## Self-limiting wall thickness from quantum confinement of holes

A silicon wall between two pores dissolves anodically as long as holes reach it. Confinement lowers the valence edge of the wall, and the lowering grows as the wall thins. If a sufficiently large lowering shuts off the supply of holes, the wall stops dissolving at a finite thickness. A chain of four sites that loses one of them shows this stop in closed form.

### Premises and conventions

The wall normal $z$ is a cubic axis, so the wall faces are (100) planes. The model rests on four premises.

1. Holes enter the wall from bulk silicon with zero wave vector parallel to the faces. There is no electrostatic band bending.
2. The hole amplitude vanishes at two hard walls a distance $d$ apart. This distance is called the wall thickness.
3. Dissolution removes one layer of the wall at a time and requires holes in the wall.
4. Dissolution continues while the confinement barrier is smaller than a threshold $E_b$, and it stops when the barrier is equal to or larger than $E_b$.

Hole energies are counted positive downward from the bulk valence edge $E_v$. A lowest hole energy $\varepsilon$ in the wall therefore places the valence edge of the wall at $E_v-\varepsilon$, and $\varepsilon$ is the barrier for a hole that comes from the bulk edge.

### The mass along the wall normal

In the four-band Luttinger model, with wave vector $k$ along the cubic axis $z$, the hole Hamiltonian is

$$
H(k)=\frac{\hbar^2k^2}{2m_e}\left[\gamma_1+\tfrac52\gamma_2-2\gamma_2J_z^2\right],
$$

where $m_e$ is the free-electron mass and $J_z$ is the angular momentum matrix for $J=3/2$, in units of $\hbar$. The matrix $J_z^2$ is diagonal, so the heavy holes ($J_z=\pm3/2$) and the light holes ($J_z=\pm1/2$) do not mix. Inserting $J_z^2=9/4$ and $J_z^2=1/4$ gives

$$
m_h=\frac{m_e}{\gamma_1-2\gamma_2},\qquad m_l=\frac{m_e}{\gamma_1+2\gamma_2}.
$$

The assumed parameters $\gamma_1=$ 4.3 and $\gamma_2=$ 0.35 give $m_h=$ 0.278 $m_e$ and $m_l=$ 0.200 $m_e$. Confinement between the same hard walls costs the heavier particle less energy. The heavy hole therefore forms the valence edge of the wall, and $m_h$ is the mass that enters the barrier.

### A wall made of a few sites

Let the wall consist of $N$ layers with spacing $a$ and one heavy-hole amplitude $\psi_j$ per layer, $j=1,\dots,N$. The hard walls are the conditions $\psi_0=\psi_{N+1}=0$, so that

$$
d=(N+1)a .
$$

Replacing the second derivative by a second difference turns the heavy-hole equation into

$$
2t\,\psi_j-t\,(\psi_{j+1}+\psi_{j-1})=\varepsilon\,\psi_j,\qquad t=\frac{\hbar^2}{2m_ha^2}.
$$

In an unbounded chain this equation has the band $\varepsilon(k)=2t(1-\cos ka)$. Its minimum is zero, at $k=0$, and its curvature there is $2ta^2=\hbar^2/m_h$. The chain thus has the bulk valence edge and the heavy-hole mass required.

**Four layers.** The Hamiltonian is

$$
H_4=t\begin{pmatrix}2&-1&0&0\\-1&2&-1&0\\0&-1&2&-1\\0&0&-1&2\end{pmatrix}.
$$

Reflection about the middle of the wall leaves $H_4$ unchanged. For even states, $\psi=(u,v,v,u)$, the problem reduces to

$$
t\begin{pmatrix}2&-1\\-1&1\end{pmatrix}\begin{pmatrix}u\\v\end{pmatrix}=\varepsilon\begin{pmatrix}u\\v\end{pmatrix},
\qquad \frac{\varepsilon}{t}=\frac{3\pm\sqrt5}{2}.
$$

Odd states, $\psi=(u,v,-v,-u)$, have $\varepsilon/t=(5\pm\sqrt5)/2$. The lowest of the four levels is

$$
\varepsilon_4=\frac{3-\sqrt5}{2}\,t .
$$

**Three layers.** Even states $\psi=(u,v,u)$ obey $2u-v=(\varepsilon/t)u$ and $2v-2u=(\varepsilon/t)v$. Eliminating $v$ gives $(2-\varepsilon/t)^2=2$, hence $\varepsilon/t=2\pm\sqrt2$. The odd state $(u,0,-u)$ has $\varepsilon/t=2$. The lowest level is

$$
\varepsilon_3=(2-\sqrt2)\,t .
$$

Removing one layer raises the barrier from $\varepsilon_4$ to $\varepsilon_3$. A wall of four layers therefore loses one layer and then stops dissolving if

$$
\boxed{\;\frac{3-\sqrt5}{2}\,t<E_b\le(2-\sqrt2)\,t\;}
$$

The final thickness is then $d_*=4a$.

### Numbers

The model takes an assumed layer spacing $a=$ 0.5 nm and an assumed threshold $E_b=$ 0.3 eV. The hopping energy is then $t=$ 0.549 eV. The table follows a wall that starts with five layers. Its fifth column gives the barrier $h^2/(8m_hd^2)$ of a continuous slab of the same thickness, which is derived below.

| $N$ | $d$ (nm) | $\varepsilon_N/t$ | $\varepsilon_N$ (eV) | Slab barrier (eV) | Outcome |
|---|---|---|---|---|---|
| 5 | 3 | $2-\sqrt3$ | 0.147 | 0.150 | loses a layer |
| 4 | 2.50 | $(3-\sqrt5)/2$ | 0.210 | 0.217 | loses a layer |
| 3 | 2 | $2-\sqrt2$ | 0.321 | 0.338 | stops |
| 2 | 1.50 | $1$ | 0.549 | 0.602 | not reached |
| 1 | 1 | $2$ | 1.10 | 1.35 | not reached |

The threshold lies between $\varepsilon_4$ and $\varepsilon_3$, so three layers remain and $d_*=$ 2 nm. Every threshold above 0.210 eV and up to 0.321 eV gives this same final thickness.

### Any number of layers

The trial amplitude $\psi_j=\sin(j\theta)$ vanishes at $j=0$. It also vanishes at $j=N+1$ if $\theta=q\pi/(N+1)$ with $q=1,\dots,N$. The identity

$$
2\sin j\theta-\sin(j+1)\theta-\sin(j-1)\theta=4\sin^2\!\frac{\theta}{2}\,\sin j\theta
$$

shows that it solves the chain equation with energy $4t\sin^2(\theta/2)$. The $N$ values of $q$ give $N$ different energies, which is the full spectrum. The barrier is the level with $q=1$:

$$
\varepsilon_N=4t\sin^2\frac{\pi}{2(N+1)} .
$$

It decreases with increasing $N$, so a wall that starts thick enough dissolves until it first meets the condition $\varepsilon_N\ge E_b$. With

$$
s=\sqrt{\frac{E_b}{4t}},\qquad \nu=\frac{\pi}{2\arcsin s},
$$

this condition reads $N+1\le\nu$. For $0<E_b\le2t$ the final thickness is therefore

$$
d_*=a\lfloor\nu\rfloor ,
$$

where $\lfloor\nu\rfloor$ is the largest integer not exceeding $\nu$. The upper bound $2t=\varepsilon_1$ ensures that at least one layer remains. The numbers above give $\nu=$ 4.15, hence $\lfloor\nu\rfloor=4$, in agreement with the table.

### Comparison with the continuous slab

In a continuous wall the heavy hole obeys $-(\hbar^2/2m_h)\psi''=\varepsilon\psi$ with $\psi(0)=\psi(d)=0$. The lowest state is $\psi=\sin(\pi z/d)$, with energy

$$
\varepsilon(d)=\frac{\hbar^2\pi^2}{2m_hd^2}=\frac{h^2}{8m_hd^2}.
$$

Setting $\varepsilon(d)=E_b$ gives the general statement for the residual thickness:

$$
\boxed{\;d_c=\frac{h}{\sqrt{8m_hE_b}}\;}
$$

For the assumed parameters $d_c=$ 2.12 nm, against $d_*=$ 2 nm for the chain.

Setting the barrier equal to the threshold is shown graphically for the slab, together with the barriers of chains of one to six layers, at fixed $m_h=$ 0.278 $m_e$, $a=$ 0.5 nm and $E_b=$ 0.3 eV. A dissolving wall moves to the left: the slab stops where its curve crosses the threshold, at $d_c$, and the chain stops at the first point that is not below the threshold, which is the wall of three layers. The chain points lie below the slab curve, and the gap widens as the wall thins.

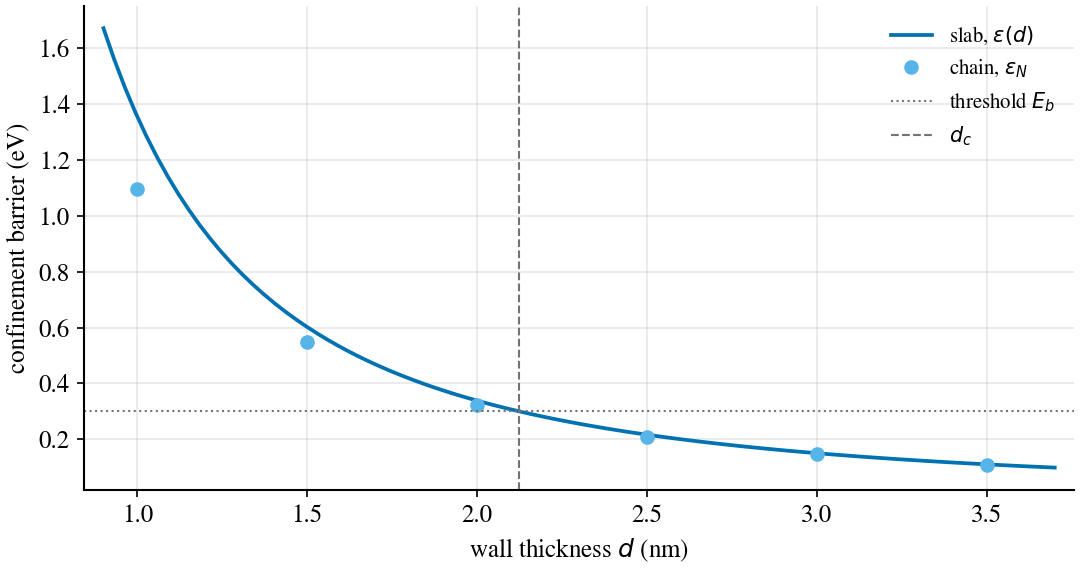

The two results can be compared term by term. Since $\hbar^2/(2m_h)=ta^2$, the slab formula becomes $d_c=\pi a/(2s)$, while the chain has $a\nu=\pi a/(2\arcsin s)$. For $0<s<1$ the inequality $\arcsin s>s$ holds, and rounding down removes less than one layer. Hence

$$
a\nu-a<d_*\le a\nu<d_c .
$$

The difference $d_c-d_*$ has two parts. The first, $d_c-a\nu=$ 0.0504 nm, arises because the chain band rises more slowly than a parabola. The second, $a\nu-d_*=$ 0.0738 nm, arises because layers are removed whole.

Now let $a$ shrink while $m_h$ and $E_b$ stay fixed. Then $s=\pi a/(2d_c)$ tends to zero, and expansion of the arcsine gives

$$
a\nu=d_c\left[1-\frac{\pi^2a^2}{24\,d_c^2}+O\!\left(\frac{a^4}{d_c^4}\right)\right].
$$

Both ends of the interval that contains $d_*$ tend to $d_c$, and so does $d_*$. The chain therefore yields the slab formula in the limit $a\to0$. With a spacing ten times finer, the same $m_h$ and $E_b$ give a final thickness of 2.10 nm.

The light hole obeys the same slab formula with $m_l$ in place of $m_h$. Its barrier reaches $E_b$ at the larger thickness 2.50 nm. Between this thickness and $d_c$ heavy holes still meet the condition for dissolution, so the heavy-hole mass along the wall normal sets the residual thickness.

### Problems

**1.** For which thresholds does a thick wall stop with two layers in the chain model?

*Solution.* The three-layer wall must dissolve and the two-layer wall must not. This requires $\varepsilon_3<E_b\le\varepsilon_2$, or $2-\sqrt2<E_b/t\le1$. With the parameters above, the threshold must exceed 0.321 eV and be at most 0.549 eV. The final thickness is $3a=$ 1.50 nm.

**2.** The threshold is raised to four times its value in the table, at unchanged $a$ and $m_h$. Compare the predictions of the slab and the chain.

*Solution.* The slab formula scales as $E_b^{-1/2}$, so the residual thickness is halved to 1.06 nm. In the chain the largest barrier is that of a single layer, $\varepsilon_1=2t=$ 1.10 eV. The new threshold, 1.20 eV, is larger. No wall of the chain meets the stopping condition, and the wall dissolves completely.